Four directions on a cone and their stereographic circle

A cone of directions about a crystal axis plots as a true circle in stereographic projection, but the plotted axis is in general not its centre. For a ⟨100⟩ tilt limit in cast silicon, four directions test the first fact and give the centre and radius of the circle; inverting the projection then proves that the whole cone plots as this circle.

Setting and conventions

The reference grain is projected on (110), so [110] lies at the centre of the plot. The unit axes are x along [1 −1 0], y along [0 0 −1] and z along [110]. A unit vector (dx, dy, dz) is plotted at

X = R dx/(1 + dz), Y = R dy/(1 + dz).

A direction at angle θ from z therefore lies at distance R sin θ/(1 + cos θ) = R tan(θ/2) from the centre. Directions with dz < 0 are plotted too, outside the circle of radius R; the direction −z has no image.

The reference axis is n = [100]. Its angle t from [110] follows from cos t = 1/√2, so t = 45°. In the chosen axes n = (sin t, 0, cos t). A grain is accepted if its own [100] axis lies within p = 15° of n. This limits the tilt of that axis; a rotation of the grain about the axis leaves the plotted point unchanged. The plot radius is R = 50 mm.

The four-direction model

Three points that are not on one line fix a circle, and a fourth can contradict it. Four directions are therefore the smallest set that tests whether the image is circular. Take these four at angle p from n:

A = (sin(t + p), 0, cos(t + p))
B = (sin(t − p), 0, cos(t − p))
C = (cos p sin t, sin p, cos p cos t)
C′ = (cos p sin t, −sin p, cos p cos t)

Let S = cos t + cos p and D = 1 + cos t cos p. The images are

A: X = R tan((t + p)/2), Y = 0
B: X = R tan((t − p)/2), Y = 0
C and C′: X = R cos p sin t/D, Y = ±R sin p/D

A centre equally far from C and C′ must have Y = 0. If it is also equally far from A and B, it is their midpoint. Since 2 cos((t + p)/2) cos((t − p)/2) = S, the midpoint and half the distance AB are

X₀ = R sin t/S, ρ = R sin p/S.

It remains to test C. Its offset from the centre along X is

R sin t (cos p · S − D)/(D S) = −R sin t sin²p/(D S).

Its squared distance from the centre is then

R² sin²p (sin²t sin²p + S²)/(D² S²) = R² sin²p/S² = ρ²,

because sin²t sin²p + S² = D². All four images lie on one circle.

Numbers

Point A: X = 28.9 mm, Y = 0
Point B: X = 13.4 mm, Y = 0
Points C and C′: X = 20.3 mm, Y = ±7.69 mm
Centre: X₀ = 21.1 mm
Radius from A and B: ρ = 7.74 mm
Distance of C from the centre: 7.74 mm

Comparison with the general statement

The model tests four directions. The general statement covers every direction within p of n, for 0 ≤ t < π, 0 < p < π and t + p < π, with angles in radians. To compare them, write ξ = X/R, η = Y/R and r² = ξ² + η². Inverting the projection gives

(dx, dy, dz) = (2ξ, 2η, 1 − r²)/(1 + r²).

A direction is accepted when its scalar product with n is at least cos p:

2ξ sin t + (1 − r²) cos t ≥ (1 + r²) cos p.

The condition t + p < π makes S positive, so division by S keeps the sense of the inequality. Completing the square gives

(ξ − sin t/S)² + η² ≤ sin²p/S².

This is the disc with the centre X₀ and radius ρ found from the four directions. Equality describes the cone itself, and the inequality shows that the accepted directions fill the disc completely.

Using the circle on a plot

The axis n is plotted at R tan(t/2) = 20.7 mm, whereas the circle is centred at 21.1 mm. The difference is

X₀ − R tan(t/2) = R tan(t/2) (1 − cos p)/S,

here 0.422 mm outwards. It vanishes for t = 0, when n is at the centre of the plot.

The centre of the circle moves away from the plotted axis as the tilt limit p grows, because A moves outwards faster than B moves inwards. The curves show the positions of A, B, the centre and the plotted axis along X against p, for t = 45° and R = 50 mm.

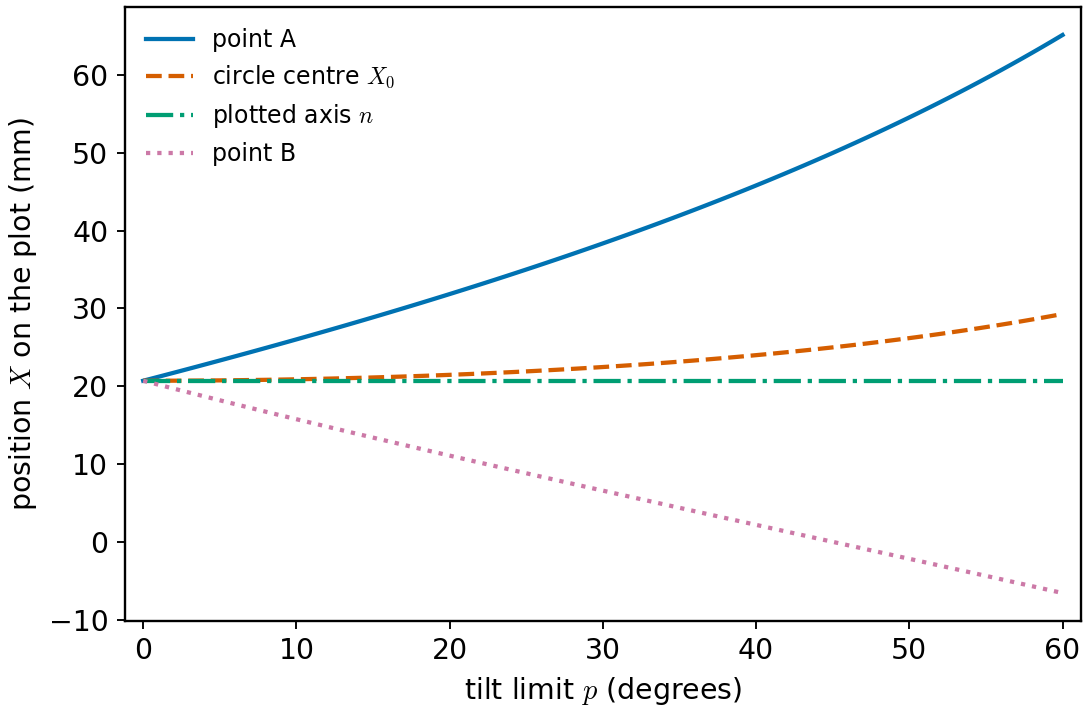

Suppose a grain's [100] axis is plotted at X = 28.6 mm, Y = 0. Its tilt from n is 2 arctan(X/R) − t = 14.5°, so the grain is accepted. The correct circle agrees, since it reaches X₀ + ρ = 28.9 mm. A circle of the same radius drawn about the plotted axis reaches 28.4 mm and would wrongly reject the grain.

To draw the limit correctly, mark A and B at R tan((t ± p)/2) on the line through the plot centre and the plotted axis, then draw the circle with AB as its diameter.